# Quadratic short-time decay and the Zeno rate

**Problem.** A discrete state is coupled to a continuum. Find its survival probability at short times, its decay rate under repeated measurement, and the time after which the golden rule applies. Evaluate the results for a model of Na atoms tunnelling from an accelerated optical lattice.

## 1. Premises and conventions

The state $|0\rangle$ and the continuum states $|E\rangle$ obey $\langle 0|0\rangle=1$, $\langle 0|E\rangle=0$ and $\langle E|E'\rangle=\delta(E-E')$. The Hamiltonian is time independent:

$$H=E_0|0\rangle\langle 0|+\int E\,|E\rangle\langle E|\,dE+\int\Big[V(E)|E\rangle\langle 0|+V^*(E)|0\rangle\langle E|\Big]dE .$$

With this normalisation $|V(E)|^2$ contains the density of states and has the dimension of an energy. We assume:

1. The integral $\int|V(E)|^2dE$ is finite.
2. The level $E_0$ lies inside the continuum, and $|V|^2$ is continuous and nonzero there.
3. The system starts in $|0\rangle$ at $t=0$. Its survival probability is $P(t)=|\langle 0|e^{-iHt/\hbar}|0\rangle|^2$.
4. A measurement is instantaneous and projective. It asks whether the system is in $|0\rangle$, and a positive answer leaves it in $|0\rangle$.

The width $\Gamma$ is an energy; the corresponding rate is $\Gamma/\hbar$.

## 2. The energy variance

Acting with $H$ on the initial state gives

$$H|0\rangle=E_0|0\rangle+\int V(E)|E\rangle\,dE .$$

The two terms are orthogonal. Hence $\langle H\rangle=E_0$ and $\langle H^2\rangle=\|H|0\rangle\|^2=E_0^2+\int|V|^2dE$, so that

$$\boxed{(\Delta H)^2=\langle H^2\rangle-\langle H\rangle^2=\int|V(E)|^2\,dE .}\tag{1}$$

This is finite by premise 1.

## 3. The short-time law

By the spectral theorem the survival amplitude is $\int e^{-i\epsilon t/\hbar}d\mu(\epsilon)$, where $\mu$ is the probability distribution of the total energy in $|0\rangle$. Multiply by the complex conjugate. The sine part is odd under exchange of the two energies and drops out, leaving

$$\frac{1-P(t)}{t^2}=\iint\frac{1-\cos[(\epsilon-\epsilon')t/\hbar]}{t^2}\,d\mu(\epsilon)\,d\mu(\epsilon') .$$

Since $0\le 1-\cos y\le y^2/2$, the integrand is bounded by $(\epsilon-\epsilon')^2/2\hbar^2$, and it tends to this bound as $t\to0$. The bound has the finite integral

$$\frac{2\langle H^2\rangle-2\langle H\rangle^2}{2\hbar^2}=\frac{(\Delta H)^2}{\hbar^2}.$$

The dominated convergence theorem therefore allows the limit to be taken under the integral:

$$\boxed{P(t)=1-\frac{(\Delta H)^2t^2}{\hbar^2}+o(t^2).}\tag{2}$$

There is no term linear in $t$, so the decay does not start as an exponential.

## 4. Repeated measurements

Measure at the times $\tau,2\tau,\dots,N\tau=t$. By premise 4 each positive answer restores the initial state. The probability of $N$ positive answers is thus a product of equal factors:

$$P_N=P(\tau)^N=e^{-\gamma(\tau)t},\qquad \gamma(\tau)=-\frac{\ln P(\tau)}{\tau}.\tag{3}$$

Insert (2) and use $-\ln(1-y)=y+O(y^2)$:

$$\boxed{\gamma(\tau)=\gamma_Z(\tau)+o(\tau),\qquad \gamma_Z(\tau)=\frac{(\Delta H)^2\tau}{\hbar^2}.}\tag{4}$$

This is the Zeno rate. At fixed $t$, the limit $\tau\to0$ gives $\gamma t\to0$ and $P_N\to1$: the measurements suppress the decay.

## 5. Passage to the golden rule

**Equation for the amplitude.** Put $\omega=(E-E_0)/\hbar$ and write

$$|\psi(t)\rangle=b(t)e^{-iE_0t/\hbar}|0\rangle+\int c_E(t)e^{-iEt/\hbar}|E\rangle\,dE .$$

The Schrödinger equation becomes

$$i\hbar\dot b=\int V^*c_E\,e^{-i\omega t}dE,\qquad i\hbar\dot c_E=Vb\,e^{i\omega t}.$$

Integrate the second equation with $c_E(0)=0$ and substitute it in the first:

$$\dot b(t)=-\frac1{\hbar^2}\int_0^tC(s)\,b(t-s)\,ds,\qquad C(s)=\int|V(E)|^2e^{-i\omega s}dE .\tag{5}$$

The definition shows that $C(0)=(\Delta H)^2$, $|C(s)|\le C(0)$ and $C(-s)=C^*(s)$.

**Two further premises.** We now work to second order in $V$, with a small loss per interval, $\gamma\tau\ll1$. We also take $\int_0^\infty s|C(s)|\,ds$ to be finite.

At this order $b=1$ on the right of (5). Integrating over $t$ and exchanging the order of integration gives

$$b(\tau)=1-\frac1{\hbar^2}\int_0^\tau(\tau-s)\,C(s)\,ds .$$

To the same order $-\ln|b|^2=2\,\mathrm{Re}(1-b)$. The rate (3) is then

$$\gamma_2(\tau)=\frac{2}{\hbar^2}\int_0^\tau\Big(1-\frac s\tau\Big)\mathrm{Re}\,C(s)\,ds .\tag{6}$$

**Long intervals.** As $\tau\to\infty$, (6) tends to $\hbar^{-2}\int_{-\infty}^{\infty}C\,ds$. Fourier inversion of (5) gives $\int_{-\infty}^{\infty}C\,ds=2\pi\hbar|V(E_0)|^2$. We obtain the golden rule,

$$\gamma_2(\infty)=\frac\Gamma\hbar,\qquad \Gamma=2\pi|V(E_0)|^2 .\tag{7}$$

**A necessary time.** Using $\mathrm{Re}\,C\le(\Delta H)^2$ in (6) gives $\gamma_2\le\gamma_Z$, that is,

$$\frac{\hbar\gamma_2(\tau)}{\Gamma}\le\frac{\tau}{\tau_J},\qquad \boxed{\tau_J=\frac{\hbar\Gamma}{(\Delta H)^2}.}\tag{8}$$

At $\tau_J$ the Zeno rate equals the golden-rule rate. For $\tau<\tau_J$ the rate $\gamma_2$ lies below $\Gamma/\hbar$, so the golden rule cannot take over before $\tau_J$.

**A sufficient time.** Subtracting (6) from its limit gives

$$\frac\Gamma\hbar-\gamma_2(\tau)=\frac2{\hbar^2}\int_0^\infty\min\Big(\frac s\tau,1\Big)\,\mathrm{Re}\,C(s)\,ds .$$

The minimum is at most $s/\tau$, and therefore

$$\Big|\frac{\hbar\gamma_2(\tau)}{\Gamma}-1\Big|\le\frac{\tau_m}{\tau},\qquad \tau_m=\frac{2}{\hbar\Gamma}\int_0^\infty s\,|C(s)|\,ds .\tag{9}$$

Within the premises, the golden rule holds for $\tau\gg\tau_m$. **It takes over after a time of order $\tau_J$ if $\tau_m$ is of the order of $\tau_J$.**

**A coupling centred on the level.** Take a Lorentzian of half-width $W$ on the whole energy axis:

$$|V(E)|^2=\frac{(\Delta H)^2}{\pi}\,\frac{W}{(E-E_0)^2+W^2}.$$

For $s>0$, closing the contour around the pole at $E_0-iW$ gives $C(s)=(\Delta H)^2e^{-Ws/\hbar}$. Equations (7) to (9) yield $\Gamma=2(\Delta H)^2/W$, $\tau_J=2\hbar/W$ and $\tau_m=\tau_J/2$, so the condition is met. Equation (6) gives the whole crossover:

$$\gamma_2(\tau)=\frac\Gamma\hbar\Big[1-\frac{1-e^{-z}}{z}\Big],\qquad z=\frac{2\tau}{\tau_J}.$$

## 6. Numerical illustration: Na in an accelerated lattice

**Model.** A standing wave of wave number $k=2\pi/\lambda$ has an acceleration $a$ directed along $-x$. In its frame an atom of mass $M$ has

$$H=\frac{p^2}{2M}+E_g\cos 2kx-Fx,\qquad F=Ma .$$

For $|\kappa|\le k$ we keep the two plane waves of wave numbers $\kappa\pm k$. The lower band is closed periodically in $\kappa$. The upper band continues to all $\kappa$ as a branch that is uncoupled for $|\kappa|>k$, with the higher gaps set to zero.

Define $u=\kappa/\kappa_0$ with $\kappa_0=ME_g/2\hbar^2k$. Apart from a multiple of the unit matrix, the Hamiltonian at $F=0$ is

$$\frac{E_g}{2}\begin{pmatrix}u&1\\1&-u\end{pmatrix},\qquad\text{so that}\qquad \varepsilon_+-\varepsilon_-=E_g\sqrt{1+u^2}$$

for the band energies $\varepsilon_\pm$. The eigenvectors are $(\cos\frac\theta2,\sin\frac\theta2)$ and $(-\sin\frac\theta2,\cos\frac\theta2)$, with $\cot\theta=u$ and $0<\theta<\pi$. They are real and normalised, so $x=i\partial_\kappa$ acquires no extra term within a band. Between the bands it has an element of constant phase and of modulus

$$X=\frac12\Big|\frac{d\theta}{d\kappa}\Big|=\frac{1}{2\kappa_0(1+u^2)} .$$

**States and coupling.** Within each band the Hamiltonian is $\varepsilon_\pm-iF\partial_\kappa$. Its normalised eigenfunctions are

$$\langle\kappa|0\rangle=\frac{e^{\frac iF\int_0^\kappa(E_0-\varepsilon_-)d\kappa'}}{\sqrt{2k}},\qquad \langle\kappa|E\rangle=\frac{e^{\frac iF\int_0^\kappa(E-\varepsilon_+)d\kappa'}}{\sqrt{2\pi F}} .$$

Periodicity restricts $E_0$ to a discrete ladder, and $|0\rangle$ is one of these Wannier–Stark states. The other ladder states have no matrix element with $|0\rangle$, so they enter neither (1) nor (6).

Introduce the Bloch period $T_B=2\hbar k/F$, the time $t_0=\hbar\kappa_0/F$, and the numbers $U=k/\kappa_0$ and $\beta=E_gt_0/\hbar$. The matrix element of $-Fx$ between the two states gives

$$|V(E)|^2=\frac{\hbar}{2\pi T_B}\Big|\int\chi(u)\,e^{-i\omega t_0u}du\Big|^2,\qquad \chi(u)=\frac{e^{i\beta g(u)}}{2(1+u^2)} .$$

Here $\chi=0$ for $|u|>U$, and

$$g(u)=\int_0^u\sqrt{1+u'^2}\,du'=\tfrac12\Big[u\sqrt{1+u^2}+\operatorname{arsinh}u\Big].$$

In (5) the energy integral produces a delta function, which leaves

$$C(s)=\frac{\hbar^2}{T_Bt_0}\int\chi(u)\,\chi^*(u+s/t_0)\,du .\tag{10}$$

This vanishes for $s\ge2Ut_0=T_B$, so $\tau_m$ is finite. Setting $s=0$ in (10), and using in (7) the fact that $g$ is odd, we find

$$\frac{(\Delta H)^2}{\hbar^2}=\frac{1}{4T_Bt_0}\Big[\arctan U+\frac{U}{1+U^2}\Big],$$

$$\frac\Gamma\hbar=\frac{A^2}{T_B},\qquad A=\int_0^U\frac{\cos\beta g(u)}{1+u^2}\,du .$$

**Numbers.** Take $M=$ 23 amu. The assumed model parameters are $\lambda=$ 590 nm, $E_g/2\pi\hbar=$ 25 kHz and $a=$ 500 m/s², and the following results are those of the model.

The scales are $T_B=$ 118 µs, $t_0=$ 14.8 µs, $U=$ 3.99 and $\beta=$ 2.32. Quadrature gives $A=$ 0.191. Hence:

- the time scale of the quadratic law is $\hbar/\Delta H=$ 66.7 µs;
- the golden-rule rate is $\Gamma/\hbar=$ 310 s⁻¹;
- the Zeno rate reaches this value at $\tau_J=$ 1.38 µs.

Equation (4), and equation (6) with (10), give for three intervals:

| $\tau$ (µs) | $\gamma_Z$ (s⁻¹) | $\gamma_2$ (s⁻¹) | $\hbar\gamma_2/\Gamma$ | $\gamma_2\tau$ |
|---|---|---|---|---|
| 0.2 | 45.0 | 45.0 | 0.145 | 9.0 × 10⁻⁶ |
| 1.38 | 310 | 308 | 0.993 | 4.2 × 10⁻⁴ |
| 10 | 2250 | 1590 | 5.13 | 0.016 |

The loss per interval is small in each row, as Section 5 assumes. At the shortest interval the rate follows the Zeno law and lies below the golden-rule rate by a factor of 6.9. At $\tau_J$ it still follows the Zeno law, lying 0.70 % below it. At the longest interval it exceeds $\Gamma/\hbar$, so these measurements make the decay faster than the golden rule predicts.

In this model the coupling is not centred on the level: $|V(E_0+E_g)|^2$ is 21 times $|V(E_0)|^2$. The last row and (9) require $\tau_m\ge$ 41 µs, which is 30 times $\tau_J$. Here $\tau_J$ marks the end of Zeno suppression, and the second-order rate $\gamma_2$ goes on to overshoot the golden-rule value.

The plot below shows the three tabulated values of $\gamma_2$ against the interval $\tau$, together with the Zeno rate and the crossover for the centred Lorentzian of Section 5, taken with the same $\Gamma/\hbar=$ 310 s⁻¹ and $\tau_J=$ 1.38 µs. The Lorentzian rate bends away from the Zeno line around $\tau_J$ and approaches $\Gamma/\hbar$ from below. The lattice rate is still close to the Zeno line at $\tau_J$, and at $\tau=$ 10 µs it is 5.13 times the golden-rule rate.

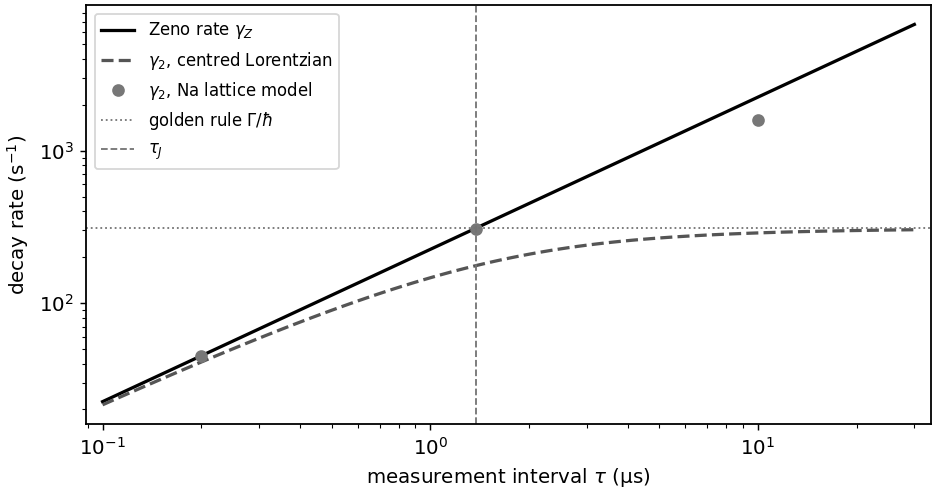

